# Appendix A. The symmetric energy–momentum tensor and the spin tensor

## A.1 Conventions and statement

We use $\hbar=c=1$, Heaviside–Lorentz units and $g_{\mu\nu}=\mathrm{diag}(1,-1,-1,-1)$. Round and square brackets on indices denote symmetrisation and antisymmetrisation with unit weight. The column $\Phi$ collects the components of classical, commuting fields. The Lagrangian $\mathcal L(\Phi,\partial\Phi)$ is a quadratic Lorentz scalar without explicit dependence on $x$. With $\Pi^\mu=\partial\mathcal L/\partial(\partial_\mu\Phi)$, a field is on shell when $\partial_\mu\Pi^\mu=\partial\mathcal L/\partial\Phi$. In integrals over all space, $\Phi$ is smooth and falls off with its first two derivatives as $|\mathbf x|^{-2-\delta}$, $\delta>0$, uniformly in finite time intervals.

Under $x'^\mu=x^\mu+\omega^\mu{}_\nu x^\nu$, with infinitesimal antisymmetric $\omega_{\mu\nu}$, the field becomes $\Phi'(x')=(1+\tfrac12\omega_{\alpha\beta}I^{\alpha\beta})\Phi(x)$. The generators for a vector and a Dirac spinor are

$$(I^{\alpha\beta}A)^\rho=g^{\alpha\rho}A^\beta-g^{\beta\rho}A^\alpha,\qquad I^{\alpha\beta}\psi=\tfrac14[\gamma^\alpha,\gamma^\beta]\psi,$$

where $\{\gamma^\mu,\gamma^\nu\}=2g^{\mu\nu}$; the adjoint $\bar\psi=\psi^\dagger\gamma^0$ is multiplied from the right by $-I^{\alpha\beta}$. The canonical tensor and the spin tensor are defined by

$$\Theta^{\mu\nu}=\Pi^\mu\partial^\nu\Phi-g^{\mu\nu}\mathcal L,\qquad S^{\mu\alpha\beta}=\Pi^\mu I^{\alpha\beta}\Phi=-S^{\mu\beta\alpha},\tag{A1}$$

and the canonical charges by

$$P^\nu=\int d^3x\,\Theta^{0\nu},\qquad J^{\alpha\beta}=\int d^3x\,\big(x^\alpha\Theta^{0\beta}-x^\beta\Theta^{0\alpha}+S^{0\alpha\beta}\big).\tag{A2}$$

For the free Maxwell field, $\mathcal L=-\tfrac14F^2$ with $F_{\mu\nu}=\partial_\mu A_\nu-\partial_\nu A_\mu$ and $F^2=F_{\rho\sigma}F^{\rho\sigma}$. Since $\partial\mathcal L/\partial(\partial_\mu A_\rho)=-F^{\mu\rho}$,

$$\Theta^{\mu\nu}=-F^{\mu\lambda}\partial^\nu A_\lambda+\tfrac14g^{\mu\nu}F^2,\qquad S^{\mu\alpha\beta}=F^{\mu\beta}A^\alpha-F^{\mu\alpha}A^\beta.\tag{A3}$$

For the free Dirac field, $\mathcal L=\tfrac i2\bar\psi\gamma^\mu\overleftrightarrow{\partial}_\mu\psi-m\bar\psi\psi$, with $a\overleftrightarrow{\partial}b=a\,\partial b-(\partial a)\,b$. This Lagrangian vanishes on shell, where

$$\Theta^{\mu\nu}=\tfrac i2\bar\psi\gamma^\mu\overleftrightarrow{\partial}^{\nu}\psi,\qquad S^{\mu\alpha\beta}=\tfrac i2\bar\psi\{\gamma^\mu,I^{\alpha\beta}\}\psi.\tag{A4}$$

The anticommutator equals $\gamma^\mu\gamma^\alpha\gamma^\beta$ when the three indices differ and vanishes otherwise, so the Dirac spin tensor is totally antisymmetric. In the Dirac representation, $\gamma^j\gamma^k=-i\epsilon_{jkl}\Sigma_l$ for $j\ne k$, with $\boldsymbol\Sigma=\mathrm{diag}(\boldsymbol\sigma,\boldsymbol\sigma)$. Hence $S^{0jk}=\epsilon_{jkl}s_l$, where $\mathbf s=\tfrac12\psi^\dagger\boldsymbol\Sigma\psi$ is the spin density. Also $\Theta^{0k}=\mathrm{Re}\,\psi^\dagger(-i\partial_k)\psi$, and $\mathbf L=-i\,\mathbf x\times\nabla$ is Hermitian. The vector $\mathbf J=(J^{23},J^{31},J^{12})$ is therefore

$$\mathbf J=\int d^3x\,\psi^\dagger\big(\mathbf L+\tfrac12\boldsymbol\Sigma\big)\psi.\tag{A5}$$

**Result.** On shell, the antisymmetric part of the canonical tensor is a divergence of the spin tensor,

$$\Theta^{\mu\nu}-\Theta^{\nu\mu}=-\partial_\lambda S^{\lambda\mu\nu}.\tag{A6}$$

The Belinfante–Rosenfeld tensor

$$T^{\mu\nu}=\Theta^{\mu\nu}+\partial_\lambda B^{\lambda\mu\nu},\qquad B^{\lambda\mu\nu}=\tfrac12\big(S^{\lambda\mu\nu}+S^{\mu\nu\lambda}-S^{\nu\lambda\mu}\big),\tag{A7}$$

is symmetric and conserved, and it carries the canonical charges:

$$P^\nu=\int d^3x\,T^{0\nu},\qquad J^{\alpha\beta}=\int d^3x\,\big(x^\alpha T^{0\beta}-x^\beta T^{0\alpha}\big).\tag{A8}$$

For the two fields it reads

$$T^{\mu\nu}_{\rm M}=-F^{\mu\lambda}F^\nu{}_\lambda+\tfrac14g^{\mu\nu}F^2,\qquad T^{\mu\nu}_{\rm D}=\tfrac i4\bar\psi\big(\gamma^\mu\overleftrightarrow{\partial}^{\nu}+\gamma^\nu\overleftrightarrow{\partial}^{\mu}\big)\psi.\tag{A9}$$

## A.2 First route: Noether currents and a superpotential

**Translations.** Because $\mathcal L$ has no explicit dependence on $x$, the chain rule and the field equations give $\partial^\nu\mathcal L=\partial_\mu(\Pi^\mu\partial^\nu\Phi)$. This is $\partial_\mu\Theta^{\mu\nu}=0$.

**Lorentz transformations.** The gradient $\partial_\mu\Phi$ changes by $\tfrac12\omega_{\alpha\beta}I^{\alpha\beta}\partial_\mu\Phi+\omega_{\mu\nu}\partial^\nu\Phi$, while the scalar $\mathcal L$ keeps its value. The coefficient of $\tfrac12\omega_{\alpha\beta}$ in its variation must vanish:

$$\frac{\partial\mathcal L}{\partial\Phi}I^{\alpha\beta}\Phi+\Pi^\mu I^{\alpha\beta}\partial_\mu\Phi+\Pi^\alpha\partial^\beta\Phi-\Pi^\beta\partial^\alpha\Phi=0.$$

On shell the first two terms combine into $\partial_\mu S^{\mu\alpha\beta}$, and the last two are $\Theta^{\alpha\beta}-\Theta^{\beta\alpha}$. This proves (A6). It follows that the current

$$M^{\mu\alpha\beta}=x^\alpha\Theta^{\mu\beta}-x^\beta\Theta^{\mu\alpha}+S^{\mu\alpha\beta}$$

has zero divergence, so all the charges (A2) are constant in time.

**The superpotential.** We seek a correction $\partial_\lambda B^{\lambda\mu\nu}$ to $\Theta^{\mu\nu}$ with

$$B^{\lambda\mu\nu}=-B^{\mu\lambda\nu},\qquad B^{\lambda\mu\nu}-B^{\lambda\nu\mu}=S^{\lambda\mu\nu}.\tag{A10}$$

The first condition makes $\partial_\mu\partial_\lambda B^{\lambda\mu\nu}$ vanish identically and so preserves conservation. The second cancels the antisymmetric part (A6). Together they give three cyclic equations,

$$S^{\lambda\mu\nu}=B^{\lambda\mu\nu}+B^{\nu\lambda\mu},\qquad S^{\mu\nu\lambda}=B^{\mu\nu\lambda}+B^{\lambda\mu\nu},\qquad S^{\nu\lambda\mu}=B^{\nu\lambda\mu}+B^{\mu\nu\lambda}.$$

Adding the first two and subtracting the third yields the $B$ of (A7). That expression satisfies both conditions (A10) and is thus their unique solution.

**The charges.** Since $B^{00\nu}=0$, the difference $T^{0\nu}-\Theta^{0\nu}=\partial_kB^{k0\nu}$ is a spatial divergence. For the moments, the product rule gives

$$x^\alpha\partial_\lambda B^{\lambda\mu\beta}-x^\beta\partial_\lambda B^{\lambda\mu\alpha}=\partial_\lambda\big(x^\alpha B^{\lambda\mu\beta}-x^\beta B^{\lambda\mu\alpha}\big)-B^{\alpha\mu\beta}+B^{\beta\mu\alpha}.$$

By (A10) the last two terms add up to $S^{\mu\alpha\beta}$, whence

$$x^\alpha T^{\mu\beta}-x^\beta T^{\mu\alpha}=M^{\mu\alpha\beta}+\partial_\lambda\big(x^\alpha B^{\lambda\mu\beta}-x^\beta B^{\lambda\mu\alpha}\big).$$

For $\mu=0$ the last term is again a spatial divergence. As $B$ is quadratic in the fields, it falls off as $|\mathbf x|^{-4-2\delta}$, and both surface integrals vanish at infinity. This proves (A8).

**Maxwell field.** The tensor $B^{\lambda\mu\nu}=F^{\mu\lambda}A^\nu$ satisfies (A10) with the spin tensor (A3), so it is the superpotential. The field equation $\partial_\lambda F^{\mu\lambda}=0$ reduces its divergence to $F^{\mu\lambda}\partial_\lambda A^\nu$. Then

$$T^{\mu\nu}=-F^{\mu\lambda}\big(\partial^\nu A_\lambda-\partial_\lambda A^\nu\big)+\tfrac14g^{\mu\nu}F^2=T^{\mu\nu}_{\rm M}.$$

The potential enters through $F_{\mu\nu}$, so this tensor is gauge invariant.

**Dirac field.** A totally antisymmetric $S$ is unchanged by cyclic permutations, so $B=\tfrac12S$. With (A6),

$$T^{\mu\nu}=\Theta^{\mu\nu}-\tfrac12\big(\Theta^{\mu\nu}-\Theta^{\nu\mu}\big)=\Theta^{(\mu\nu)}=T^{\mu\nu}_{\rm D}.$$

By (A8), the moment of its momentum density is the angular momentum (A5).

## A.3 Second route: response to a deformation of the geometry

This route starts from the definitions of Section A.1 and uses no result of Section A.2.

**Coupling.** Introduce a frame field $e_a{}^\mu$, the inverse metric $G^{\mu\nu}=g^{ab}e_a{}^\mu e_b{}^\nu$ and the volume factor $e=1/\det(e_a{}^\mu)$. Refer all components of $\Phi$ to the frame, and take the action

$$W=\int d^4x\;e\,\mathcal L\big(\Phi,\,e_a{}^\mu D_\mu\Phi\big),\qquad D_\mu=\partial_\mu+\tfrac12\Omega_{\mu bc}I^{bc}.\tag{A11}$$

The connection $\Omega_{\mu bc}=-\Omega_{\mu cb}$ is fixed by the condition of zero torsion, $d\vartheta^a+\Omega^a{}_b\wedge\vartheta^b=0$, where $\vartheta^a$ is the coframe dual to $e_a$. The action is invariant under coordinate transformations and under local Lorentz rotations of the frame.

Put $e_a{}^\mu=\delta_a^\mu+h_a{}^\mu$ and work to first order in $h$, so that frame and coordinate indices need not be distinguished. The sixteen components $h_{\mu\nu}$ are independent. We define a tensor $\mathcal T$, on or off shell, by the variation at fixed $\Phi$:

$$\delta W=\int d^4x\,\mathcal T^{\mu\nu}h_{\mu\nu}.\tag{A12}$$

**Symmetry and conservation.** A displacement $\xi^\mu(x)$ combined with a frame rotation $\chi_{\mu\nu}(x)=-\chi_{\nu\mu}(x)$ acts on the flat configuration as

$$\delta\Phi=-\xi^\nu\partial_\nu\Phi+\tfrac12\chi_{\alpha\beta}I^{\alpha\beta}\Phi,\qquad h_{\mu\nu}=\partial_\mu\xi_\nu+\chi_{\mu\nu}.\tag{A13}$$

Let $\xi$ and $\chi$ have compact support. On shell $\delta\Phi$ does not change $W$, so invariance requires the integral (A12) to vanish for this $h$. Arbitrary $\chi$ gives $\mathcal T^{[\mu\nu]}=0$. Arbitrary $\xi$ gives $\partial_\mu\mathcal T^{\mu\nu}=0$ after a partial integration.

**Evaluation.** The coframe is $\vartheta^a=(\delta^a_\mu-h_\mu{}^a)\,dx^\mu$, and the torsion condition becomes

$$\Omega_{\lambda\mu\nu}-\Omega_{\nu\mu\lambda}=\partial_\lambda h_{\nu\mu}-\partial_\nu h_{\lambda\mu}.$$

Its solution, as substitution confirms, is

$$\Omega_{\lambda\mu\nu}=-\partial_\lambda h_{[\mu\nu]}+\partial_\mu h_{(\lambda\nu)}-\partial_\nu h_{(\lambda\mu)}.\tag{A14}$$

In (A11) the volume factor changes by $-h^\mu{}_\mu$, and the derivative $\partial_\mu\Phi$ changes by $h_{\mu\nu}\partial^\nu\Phi+\tfrac12\Omega_{\mu\alpha\beta}I^{\alpha\beta}\Phi$. The combinations (A1) therefore appear as coefficients:

$$\delta(e\mathcal L)=\Theta^{\mu\nu}h_{\mu\nu}+\tfrac12S^{\lambda\mu\nu}\Omega_{\lambda\mu\nu}.\tag{A15}$$

By (A14) the second term equals $-\tfrac12S^{\lambda\mu\nu}\partial_\lambda h_{[\mu\nu]}-S^{\mu\nu\lambda}\partial_\lambda h_{(\mu\nu)}$. Partial integration then gives

$$\mathcal T^{[\mu\nu]}=\Theta^{[\mu\nu]}+\tfrac12\partial_\lambda S^{\lambda\mu\nu},\qquad \mathcal T^{(\mu\nu)}=\Theta^{(\mu\nu)}+\tfrac12\partial_\lambda\big(S^{\mu\nu\lambda}+S^{\nu\mu\lambda}\big).\tag{A16}$$

The first expression vanishes on shell, which is (A6). The sum of the two is (A7), so $\mathcal T=T$.

**The charges.** Let $K_\nu=b_\nu+\omega_{\nu\rho}x^\rho$, with constant $b$ and $\omega$, and let $f(t)$ have compact support in time. In (A13) choose $\xi=fK$ and $\chi=f\omega$. The terms proportional to $f$ cancel in $h$, leaving $h_{\mu\nu}=K_\nu\partial_\mu f$.

Now take $\Phi$ off shell. Its variation changes the flat Lagrangian by

$$-f\,\partial_\mu(K^\mu\mathcal L)+(\partial_\mu f)\,\Pi^\mu\big(-K^\nu\partial_\nu\Phi+\tfrac12\omega_{\alpha\beta}I^{\alpha\beta}\Phi\big).$$

We integrate by parts, using the fall-off, and add (A12). Invariance of $W$ becomes $\int dt\,\dot f\,Q=0$, with

$$Q(t)=\int d^3x\,\Big[\big(\mathcal T^{0\nu}-\Theta^{0\nu}\big)K_\nu+\tfrac12\omega_{\alpha\beta}S^{0\alpha\beta}\Big].$$

Thus $Q$ is constant for every field history, whether or not it solves the field equations. Multiply a given history by a smooth function of time that equals one near $t$ and zero at early times. This leaves $Q(t)$ unchanged and makes $Q$ vanish at early times, so $Q(t)=0$. The coefficients of $b_\nu$ and $\omega_{\alpha\beta}$ in this equation are the two statements (A8).

**Maxwell field.** On shell we may hold the coordinate components $A_\mu$ fixed in place of the frame components, because the two variations differ by a change of $\Phi$. Without torsion the connection drops out of the field strength, and

$$e\mathcal L=-\tfrac14e\,G^{\mu\rho}G^{\nu\sigma}F_{\mu\nu}F_{\rho\sigma}.$$

With $\delta G^{\mu\nu}=2h^{(\mu\nu)}$ and $\delta e=-h^\mu{}_\mu$, its variation is $h_{\mu\nu}\big(-F^{\mu\lambda}F^\nu{}_\lambda+\tfrac14g^{\mu\nu}F^2\big)$. The coefficient is $T^{\mu\nu}_{\rm M}$.

**Dirac field.** Total antisymmetry gives $S^{\mu\nu\lambda}+S^{\nu\mu\lambda}=0$, so the connection contributes nothing to the symmetric part in (A16). What remains is the symmetric part of (A4), which is $T^{\mu\nu}_{\rm D}$. For spatial rotations, $Q=0$ identifies the moment of its momentum density with (A5).

## A.4 What each route assumes

Both routes assume a Poincaré-invariant Lagrangian with first derivatives. Both use the field equations for (A6), for symmetry and conservation, and for the forms (A9). Both use the fall-off for the equality of the charges, whereas the local identities hold without it.

The first route works in flat spacetime with constant transformation parameters. Its additional premise is (A10), which imposes on $B$ itself a relation that symmetry of $T$ requires of its divergence. This premise selects one tensor from a family. If $X^{\lambda\mu\rho\nu}$ is antisymmetric in each index pair and symmetric under exchange of the pairs, then $\partial_\lambda\partial_\rho X^{\lambda\mu\rho\nu}$ is symmetric and identically conserved. Adding it to $T^{\mu\nu}$ preserves both properties.

The second route needs no ansatz for $B$. It assumes an extension of the action to curved geometry with local invariance; the geometry is prescribed and obeys no field equation. Two choices enter (A11):

1. The connection has zero torsion. If $\Omega$ were varied independently of the frame, (A15) would give $\Theta$ as the response to $h$ and $\tfrac12S$ as the response to $\Omega$. The constraint (A14) joins them into one tensor.
2. The coupling is minimal. A term $e\,R_{abcd}X^{abcd}$, with $R_{abcd}$ the curvature and $X$ built from the fields, leaves the flat action unchanged. The linearised curvature consists of second derivatives of $h_{(\mu\nu)}$, so two partial integrations show that this term adds a multiple of $\partial_\lambda\partial_\rho X^{\lambda\mu\rho\nu}$ to $\mathcal T^{\mu\nu}$.

By (A16), minimal torsion-free coupling selects the same tensor as (A10).

## A.5 An electron vortex beam

For the Dirac field, $B=\tfrac12S$ and $S^{j0k}=-\epsilon_{jkl}s_l$ give the momentum density

$$T^{0k}=\Theta^{0k}+\tfrac12(\nabla\times\mathbf s)_k.\tag{A17}$$

Partial integration shows that $\tfrac12\int d^3x\;\mathbf x\times(\nabla\times\mathbf s)=\int d^3x\;\mathbf s$. In the symmetric tensor, the spin is thus the moment of a circulating momentum density.

**Integrated angular momentum.** Take a positive-energy packet with $\int d^3x\,\psi^\dagger\psi=1$ and momentum-space wave function $a(\kappa,p_z)\,e^{i\ell\varphi_p}u(\mathbf p)$. Here $(\kappa,\varphi_p,p_z)$ are cylindrical coordinates of $\mathbf p$, $E=\sqrt{m^2+\mathbf p^2}$, and

$$u=\sqrt{\frac{E+m}{2E}}\left(1,\;0,\;\frac{p_z}{E+m},\;\frac{\kappa\,e^{i\varphi_p}}{E+m}\right)^{\mathsf T}$$

is the unit spinor with rest-frame spin along $+z$. Let $a$ be smooth, with compact support away from the axis, so that the fall-off condition holds. The first and third components have $L_z=\ell$ and $\Sigma_z=1$. The fourth has $L_z=\ell+1$ and $\Sigma_z=-1$, and its weight is

$$w=\frac{\kappa^2}{2E(E+m)}=\frac12\Big(1-\frac mE\Big)\sin^2\theta,\qquad \kappa=|\mathbf p|\sin\theta.$$

With $\bar w$ the average over the packet, (A5) gives

$$\langle L_z\rangle=\ell+\bar w,\qquad \big\langle\tfrac12\Sigma_z\big\rangle=\tfrac12-\bar w,\qquad J_z=\ell+\tfrac12.$$

Consider a kinetic energy of 300 keV, $\ell$ = 10 and an assumed cone half-angle $\theta$ = 0.02 rad. Then $E$ = 811 keV, $|\mathbf p|$ = 630 keV, $\kappa$ = 63.8 nm⁻¹ and $w$ = 7.40 × 10⁻⁵. In the limit of a packet concentrated on this cone, the moment of $\Theta^{0k}$ is 10.000074 $\hbar$ and the spin is 0.499926 $\hbar$. The moment of $T^{0k}$ is their sum, 10.5 $\hbar$.

**Local densities.** On a single cone, the integral over $\varphi_p$ gives, up to a constant factor,

$$\psi=\sqrt{\frac{E+m}{2E}}\left(J_\ell,\;0,\;\frac{p_zJ_\ell}{E+m},\;\frac{i\kappa\,e^{i\varphi}J_{\ell+1}}{E+m}\right)^{\mathsf T}e^{i(\ell\varphi+p_zz-Et)}.$$

Here $(r,\varphi,z)$ are cylindrical coordinates, and $J_\ell$, $J_{\ell+1}$ are Bessel functions of $\kappa r$. This mode violates the fall-off condition, so we apply the local identities to it. Its density and axial spin density are

$$\rho=\psi^\dagger\psi=(1-w)J_\ell^2+wJ_{\ell+1}^2,\qquad s_z=\tfrac12\big[(1-w)J_\ell^2-wJ_{\ell+1}^2\big].$$

Let the index $\varphi$ denote the component along the azimuthal unit vector. From (A4), with $\Theta^{k0}=E\,\bar\psi\gamma^k\psi$ for a stationary state,

$$\Theta^{0\varphi}=\frac{\ell(1-w)J_\ell^2+(\ell+1)\,wJ_{\ell+1}^2}{r},\qquad \Theta^{\varphi0}=\kappa J_\ell J_{\ell+1}.$$

The recurrences $J_\ell'=\ell J_\ell/(\kappa r)-J_{\ell+1}$ and $J_{\ell+1}'=J_\ell-(\ell+1)J_{\ell+1}/(\kappa r)$ give $\Theta^{\varphi0}-\Theta^{0\varphi}=-\partial_rs_z$, which is (A6) for this mode. The symmetric momentum density is therefore

$$T^{0\varphi}=\tfrac12\big(\Theta^{0\varphi}+\Theta^{\varphi0}\big)=\Theta^{0\varphi}-\tfrac12\partial_rs_z,$$

in agreement with (A17). The table gives the two moments per electron for the model beam, in units of $\hbar$. The middle row lies at the first maximum of $J_\ell$.

| $\kappa r$ | $r$ (nm) | $r\,\Theta^{0\varphi}/\rho$ | $r\,T^{0\varphi}/\rho$ |
|---|---|---|---|
| 10 | 0.157 | 10.00003 | 7.97 |
| 11.77 | 0.184 | 10.00005 | 10.00 |
| 13 | 0.204 | 10.00012 | 13.14 |

The canonical moment is a weighted mean of $\ell$ and $\ell+1$. The symmetric moment lies below it on the inner flank of the ring, where $s_z$ rises with $r$, and above it on the outer flank, where $s_z$ falls.

The moment per electron is plotted for both tensors against $\kappa r$ across the first ring, for $\ell$ = 10, a kinetic energy of 300 keV and $\theta$ = 0.02 rad. The canonical moment stays almost exactly at $\ell$, while the symmetric moment rises steadily through it. The curves cross where $\partial_r s_z=0$, which for this small $w$ practically coincides with the first maximum of $J_\ell$ at $\kappa r$ = 11.77.

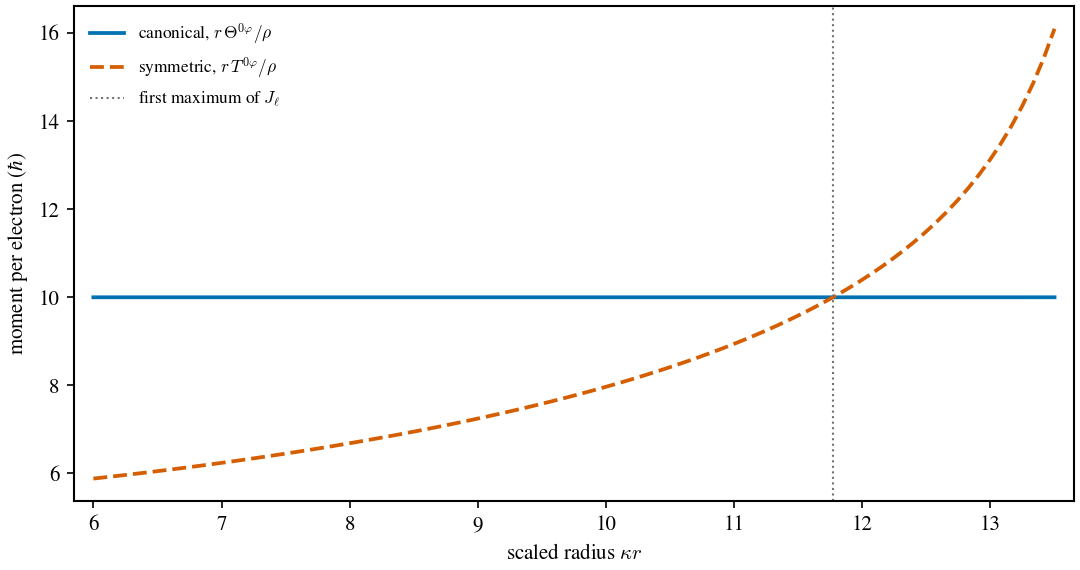

